\section{Reaction orders of the 2H, 3H and 4H interdimer channels}

\subsection{Model and conventions}

On Si(100) let each surface dimer bind at most one H atom at each of its two ends. The fractions of dimers with 0, 1 and 2 H atoms are $d_0$, $d_1$ and $d_2$, with $d_0+d_1+d_2=1$ and coverage $\theta=d_1/2+d_2$ per dimer end. Two H atoms on one dimer are lower in energy by the pairing energy $\varepsilon\ge 0$ than on two separate dimers. With hydrogen equilibrated at temperature $T$ and dimers mutually uncorrelated,
\begin{equation}
d_0:d_1:d_2=1:2x:\frac{x^2}{q},\qquad q=e^{-\varepsilon/k_{\mathrm B}T},
\label{eq:pop}
\end{equation}
where $x\propto e^{\mu/k_{\mathrm B}T}$ at fixed $T$ and $\mu$ is the chemical potential of adsorbed H. With $u=d_1/2$ this gives $u^2=q\,d_0d_2$.

An H$_2$ molecule leaves from, or sticks to, two facing ends of adjacent dimers in a row. Channel $n$H has $n$ atoms on the two dimers before desorption and $n-2$ after it. Its desorption constant is $k_n$, and its sticking constant per unit pressure is $a_n$. Rates are counted per facing pair of ends.

\subsection{A wrong attempt}

\textbf{This derivation is wrong.} Sticking needs two empty facing ends. The two far ends hold 0, 1 or 2 atoms, so the sticking weights of the 2H, 3H and 4H channels are
\begin{equation}
v_2=d_0^2,\qquad v_3=d_0d_1,\qquad v_4=(d_1/2)^2 .
\label{eq:v}
\end{equation}
Desorption is the reverse of sticking, so it is given the same weights:
\begin{equation}
R_n=k_n v_n \qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
At low coverage $d_0\to1$. Strong pairing, $q\ll\theta\ll1$, has $d_1\propto\theta^{1/2}$ and yields the orders 0, 1/2 and 1. No pairing, $q=1$, has $d_1\propto\theta$ and yields 0, 1 and 2.

\subsection{The symptom}

Place the surface in equilibrium with ideal H$_2$ gas at pressure $p$ and the same temperature. Detailed balance for each channel then reads $k_nv_n=p\,a_nv_n$, so $p=k_n/a_n$ at every coverage. But equilibrium requires $\mu_{\mathrm{H_2}}=2\mu$, hence $p\propto x^2$, and by \eqref{eq:pop} the coverage changes with $x$. The two statements contradict each other. Equation \eqref{eq:wrong} also lets a surface without hydrogen desorb H$_2$ through the 2H channel.

\subsection{The faulty line}

The fault is \eqref{eq:wrong}. It labels desorption by the initial number of atoms but weights it with the final occupations. Detailed balance equates the rates of opposite events; each rate carries the occupations that precede its own event.

\subsection{The mended derivation}

Before desorption both facing ends are occupied. A given end is the occupied one of a singly occupied dimer with probability $d_1/2$. The 3H channel has two mirror arrangements, each of probability $(d_1/2)d_2$. Therefore $R_n=k_nw_n$ with
\begin{equation}
w_2=(d_1/2)^2,\qquad w_3=d_1d_2,\qquad w_4=d_2^2 .
\label{eq:w}
\end{equation}
Their sum is $\theta^2$, the probability that both facing ends are occupied. From $u^2=q\,d_0d_2$,
\begin{equation}
\frac{w_2}{v_2}=q\,\frac{d_2}{d_0},\qquad
\frac{w_3}{v_3}=\frac{d_2}{d_0},\qquad
\frac{w_4}{v_4}=\frac1q\,\frac{d_2}{d_0}.
\label{eq:ratio}
\end{equation}
Detailed balance, $k_nw_n=p\,a_nv_n$, now gives $p\propto d_2/d_0=x^2/q$ in every channel, as required. One common pressure also demands
\begin{equation}
\frac{k_2}{a_2}:\frac{k_3}{a_3}:\frac{k_4}{a_4}=1:q:q^2,
\end{equation}
which matches the zero, one and two pairings lost on desorption.

Inserting $d_2=\theta-u$ and $d_0=1-\theta-u$ into $u^2=q\,d_0d_2$ and taking the non-negative root gives
\begin{equation}
u=\frac{2\theta(1-\theta)}{1+\sqrt{1+4(q^{-1}-1)\theta(1-\theta)}} .
\label{eq:u}
\end{equation}
For $q\ll\theta\ll1$, $u\to\sqrt{q\theta}$ and $d_2\to\theta$; for $q=1$ and $\theta\ll1$, $u\to\theta$ and $d_2\to\theta^2$. The orders of the 2H, 3H and 4H channels are thus
\begin{equation}
\boxed{\;1,\ \tfrac32,\ 2\ \text{(strong pairing)};\qquad 2,\ 3,\ 4\ \text{(no pairing)}.\;}
\end{equation}

At any coverage the local order is $m_n=d\ln w_n/d\ln\theta$ at fixed $T$. With $u'=du/d\theta$,
\begin{equation}
u'=\frac{q(1-2\theta)}{2u+q(1-2u)},\quad
m_2=\frac{2\theta u'}{u},\quad
m_4=\frac{2\theta(1-u')}{\theta-u},\quad
m_3=\frac{m_2+m_4}{2}.
\end{equation}
The wrong weights give instead
\begin{equation}
\tilde m_2=-\frac{2\theta(1+u')}{1-\theta-u},\qquad
\tilde m_4=m_2,\qquad
\tilde m_3=\frac{\tilde m_2+\tilde m_4}{2}.
\end{equation}

\subsection{Size of the error under laser heating}

Consider a nanosecond laser pulse that heats Si(100) to 1200~K, with hydrogen assumed equilibrated over the dimers during desorption. An assumed pairing energy of 0.25~eV gives $q=$ 0.0891. At $\theta=$ 0.1 the model yields:

\begin{center}
\begin{tabular}{lccc}
\hline
Channel & Wrong order $\tilde m_n$ & Mended order $m_n$ & Wrong rate / mended rate \\
\hline
2H & −0.325 & 1.30 & 219 \\
3H & 0.487 & 2.11 & 19.6 \\
4H & 1.30 & 2.92 & 1.74 \\
\hline
\end{tabular}
\end{center}

The last column is $v_n/w_n$, in which $k_n$ cancels. The slip overestimates all three rates, most of all in the 2H channel. It lowers every order by the same amount, 1.62, because by \eqref{eq:ratio} each $w_n/v_n$ varies with coverage as $d_2/d_0$. In the low-coverage limits this shift is 1 for strong pairing and 2 for no pairing.

The pairing energy $\varepsilon$ is varied in the plot of the mended orders $m_n$, with $T=$ 1200 K and a lower coverage, $\theta=$ 0.01, held fixed. As $\varepsilon$ grows, the orders of the 2H, 3H and 4H channels fall smoothly from close to 2, 3 and 4 to close to 1, 3/2 and 2.

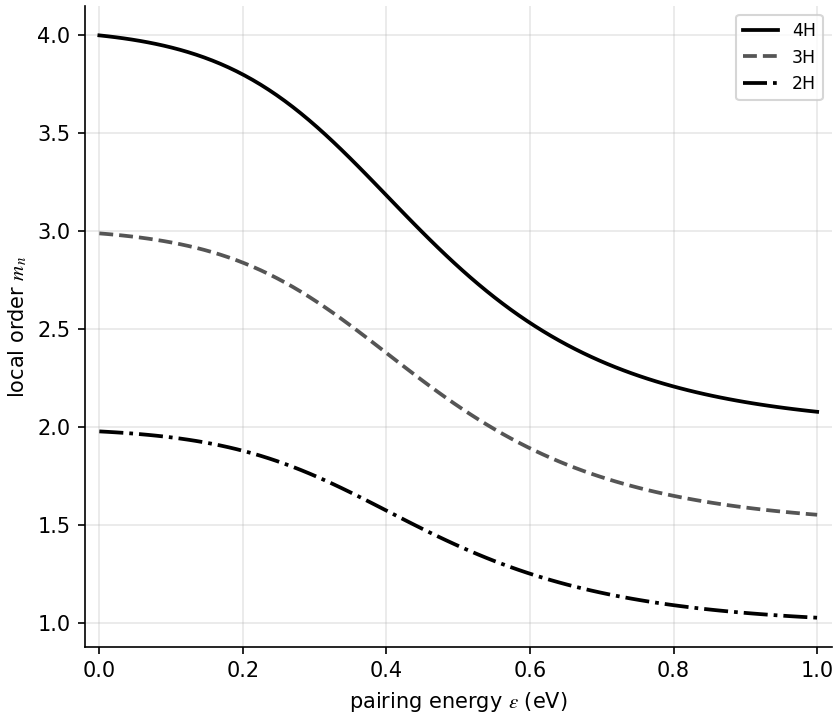

